**Student:** The result I have is this. Equal-height V-shaped tips cross a transverse line at random, their plane sinks steadily, and the height of the pad surface over that plane follows a Rayleigh distribution. The derivation speaks of a "steady surface". My disc is sparse, with few tips. Why should I worry about one adjective?

**Lecturer:** Because it assumes a conditioning history without a beginning, and a low crossing rate makes the beginning matter for longer. Let us fix the premises first.

- The line lies across the direction of tip travel. Crossings form a Poisson process in position and time, with rate $J$ per unit length and unit time.
- All tips lie in one plane, which sinks at constant rate $w$. Heights $y$ are measured upward from its present position.
- Each tip cuts a clean V of half-angle $\theta$, measured from the vertical. At lateral distance $s$ from its centre, the groove stands $|s|\cot\theta$ above its bottom.
- The pad is solid, the line has no ends that matter to the point considered, and the flanks are tall enough for every groove used below.

**Student:** Then I take one point on the line. A tip that crossed a time $\tau$ ago cut at a level now $w\tau$ above the tip plane. If it crossed at distance $s$, it left the point no higher than $w\tau+|s|\cot\theta$.

**Lecturer:** Yes. So the point is above $y$ when no crossing satisfies $w\tau+|s|\cot\theta<y$. For each age $\tau$, the forbidden strip has width $2(y-w\tau)\tan\theta$. The expected number of forbidden crossings is

$$
J\int_0^{y/w}2(y-w\tau)\tan\theta\,d\tau=\frac{J\tan\theta}{w}\,y^2 .
$$

A Poisson count with this mean is zero with probability

$$
P_\infty(y)=e^{-ay^2},\qquad a=\frac{J\tan\theta}{w}.
$$

Its density is $2ay\,e^{-ay^2}$, which is the Rayleigh form. Integrating $P_\infty$ over all $y\ge 0$ gives the mean height

$$
m_\infty=\frac12\sqrt{\frac{\pi}{a}}=\frac12\sqrt{\frac{\pi w}{J\tan\theta}} .
$$

**Student:** I see no steady-state assumption there. You integrated over ages from zero to $y/w$, and that is a finite time.

**Lecturer:** It is finite for each $y$, but $y$ runs to infinity in the mean. The upper limit $y/w$ is where the assumption enters: conditioning must have lasted at least that long. Suppose it began a time $t$ ago on a flat pad, with the tip plane level with the surface. No crossing is older than $t$, and the original surface now lies $wt$ above the tip plane.

**Student:** So the whole distribution changes, since every height has lost some of its history.

**Lecturer:** Check a height below $wt$. Its integral stops at age $y/w<t$, so it has lost nothing. A height at or above $wt$ cannot be exceeded, because no pad material was ever there. Hence

$$
P_t(y)=\begin{cases}e^{-ay^2}, & 0\le y<wt,\\[2pt] 0, & y\ge wt.\end{cases}
$$

The steady law holds without change below the ceiling $wt$, and the correction removes the tail above it.

**Student:** Then I would cut off the Rayleigh density at $wt$ and rescale it to unit area.

**Lecturer:** That would discard real surface. The points that would have formed the tail are still present, and they sit at the ceiling as uncut original pad. Their share is

$$
f(t)=P_t(y\to wt^-)=e^{-u^2},\qquad u=wt\sqrt a=t\sqrt{Jw\tan\theta}.
$$

The distribution is therefore a Rayleigh density below $wt$ plus a concentrated share $f$ at $wt$. The mean counts both parts:

$$
m(t)=\int_0^{wt}2ay^2e^{-ay^2}\,dy+wt\,e^{-u^2}.
$$

Integration by parts turns the first term into $-wt\,e^{-u^2}+\int_0^{wt}e^{-ay^2}dy$. The boundary term cancels the flat share, which leaves

$$
m(t)=\int_0^{wt}e^{-ay^2}\,dy=m_\infty\,\operatorname{erf}(u).
$$

**Student:** So the relative shortfall of the mean is $D=1-m/m_\infty=\operatorname{erfc}(u)$. You promised a first correction, and this is a special function.

**Lecturer:** It is the full correction for a flat start. For late times, extract its leading term by parts:

$$
\operatorname{erfc}(u)=\frac{2}{\sqrt\pi}\int_u^\infty e^{-v^2}dv
=\frac{e^{-u^2}}{\sqrt\pi\,u}-\frac1{\sqrt\pi}\int_u^\infty\frac{e^{-v^2}}{v^2}\,dv .
$$

Call the first term $K$. The subtracted integral is positive, and replacing $1/v^2$ by its largest value $1/u^2$ shows that the subtracted term is less than $D/(2u^2)$. Thus

$$
D<K<D\left(1+\frac1{2u^2}\right),
$$

and the ratio $K/D$ tends to 1 as $u$ grows. The first late-time correction to the mean is

$$
m(t)\simeq m_\infty\left(1-\frac{e^{-u^2}}{\sqrt\pi\,u}\right).
$$

**Student:** An exponential in $u^2$ dies quickly. I still expect it to be irrelevant on my disc.

**Lecturer:** Put in numbers. Take a model sparse disc with an assumed crossing rate of 0.005 per millimetre per second, an assumed sinking rate of 5 nm/s and an assumed half-angle of 50°. The steady formula gives a mean height of 25.7 µm. The time scale $1/\sqrt{Jw\tan\theta}$ is 5790 s.

| Conditioning time (s) | $u$ | Uncut share $f$ | Mean height (µm) | Shortfall $D$ | Leading term $K$ |
|---:|---:|---:|---:|---:|---:|
| 1800 | 0.311 | 0.908 | 8.72 | 0.660 | 1.65 |
| 3600 | 0.621 | 0.680 | 15.9 | 0.380 | 0.617 |
| 7200 | 1.24 | 0.213 | 23.6 | 0.0788 | 0.0969 |
| 14400 | 2.49 | 0.00207 | 25.7 | 4.40 × 10⁻⁴ | 4.71 × 10⁻⁴ |

In the first row more than half of the steady mean height is missing. There $K$ exceeds 1, so the late-time term cannot stand in for the shortfall, and $\operatorname{erfc}(u)$ has to be used. By the third row the shortfall is below one tenth.

**Student:** I object to the third row. In 7200 s, an expected 36 tips have crossed each millimetre. With that many grooves, how can an uncut share of 0.213 survive?

**Lecturer:** The crossings per millimetre do not tell you how wide the grooves are at the original surface. A tip that crossed at the very start made a groove of no depth. A tip crossing at time $t'$ after the start cuts to depth $wt'$ and opens a width $2wt'\tan\theta$ at the original surface. The expected number of grooves covering a given point of that surface is

$$
J\int_0^t2wt'\tan\theta\,dt'=Jw\tan\theta\,t^2=u^2 .
$$

In the third row this number is 1.54. The uncut share is the Poisson probability that it happens to be zero, which is again $e^{-u^2}$.

**Student:** Then $u^2$ is the quantity to watch: the mean number of grooves over a point of the original pad.

**Lecturer:** Yes, and it shows what sparseness does. At fixed $w$ and $\theta$, the time needed to reach a chosen $u$ varies as $J^{-1/2}$. A disc with 16 times the crossing rate needs one quarter of the time. At 1800 s it would have the same relative shortfall, 0.0788, that the sparse disc has at 7200 s.

The mean height relative to its own steady value, $m/m_\infty$, is plotted against conditioning time for the sparse disc and for discs with 4 and 16 times its crossing rate, all with $w=$ 5 nm/s and $\theta=$ 50°. Every curve climbs from zero towards 1, but the lower the crossing rate, the longer the mean stays visibly below its steady value.

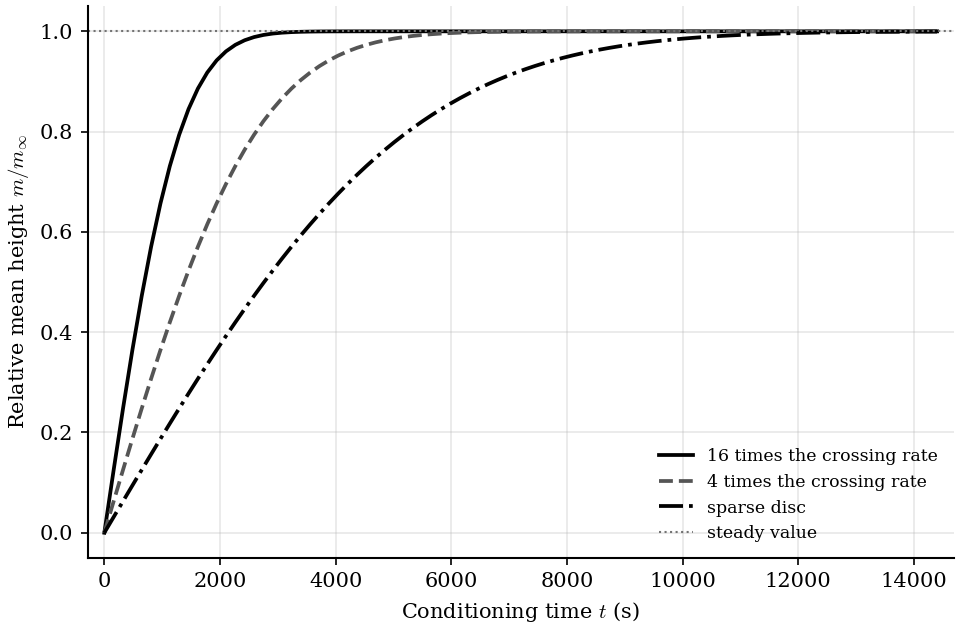

**Student:** Suppose I accept a relative shortfall of 0.01. How long must I condition?

**Lecturer:** Solve $\operatorname{erfc}(u_*)=$ 0.01. The root is $u_*=$ 1.82, and the model disc needs

$$
t_*=\frac{u_*}{\sqrt{Jw\tan\theta}},
$$

which is 1.06 × 10⁴ s.

**Student:** I could make the plane sink faster. Since $w$ stands under the root, the wait becomes shorter.

**Lecturer:** With $J$ and $\theta$ fixed, four times the sinking rate halves the wait. It also doubles $m_\infty$, so you arrive sooner at a different surface. The depth through which the plane must sink shows the connection:

$$
wt_*=u_*\sqrt{\frac{w}{J\tan\theta}}=\frac{2u_*}{\sqrt\pi}\,m_\infty .
$$

For your tolerance, the plane must sink by 2.06 times the steady mean height. On the model disc that is 52.8 µm. The multiple depends on the tolerance alone, while a lower $J$ raises the height that it multiplies.

**Student:** One last objection. The rate $w$ is called the pad cut rate. If I determine it from the loss of mean pad thickness, I need no separate knowledge of the tip plane.

**Lecturer:** That identification uses the same steady-state assumption. The mean surface has dropped by $wt-m(t)$ since the start. Differentiating $m(t)=\int_0^{wt}e^{-ay^2}dy$ gives $w\,e^{-u^2}$, so the mean surface recedes at

$$
\frac{d}{dt}\bigl[wt-m(t)\bigr]=w\left(1-e^{-u^2}\right).
$$

It equals $w$ in the limit of large $u$. In the third row, the present recession rate is 0.787 of $w$. The average since the start is smaller still: the plane has sunk 36 µm, while the mean surface has dropped 12.4 µm. Their ratio is 0.343.

**Student:** So if I used that average as $w$ in the steady formula, I would get a second error on top of the missing tail.

**Lecturer:** You would, and the two errors act in opposite directions on the predicted mean. Ignoring the finite start overestimates it by the factor $1/\operatorname{erf}(u)$. Using too small a rate lowers it, because $m_\infty$ varies as $\sqrt w$. In the third row the combined prediction is 15.0 µm, against the finite-time value of 23.6 µm. The remedy is to use the sinking rate of the tip plane for $w$ and to keep the factor $\operatorname{erf}\!\left(t\sqrt{Jw\tan\theta}\right)$ in the mean.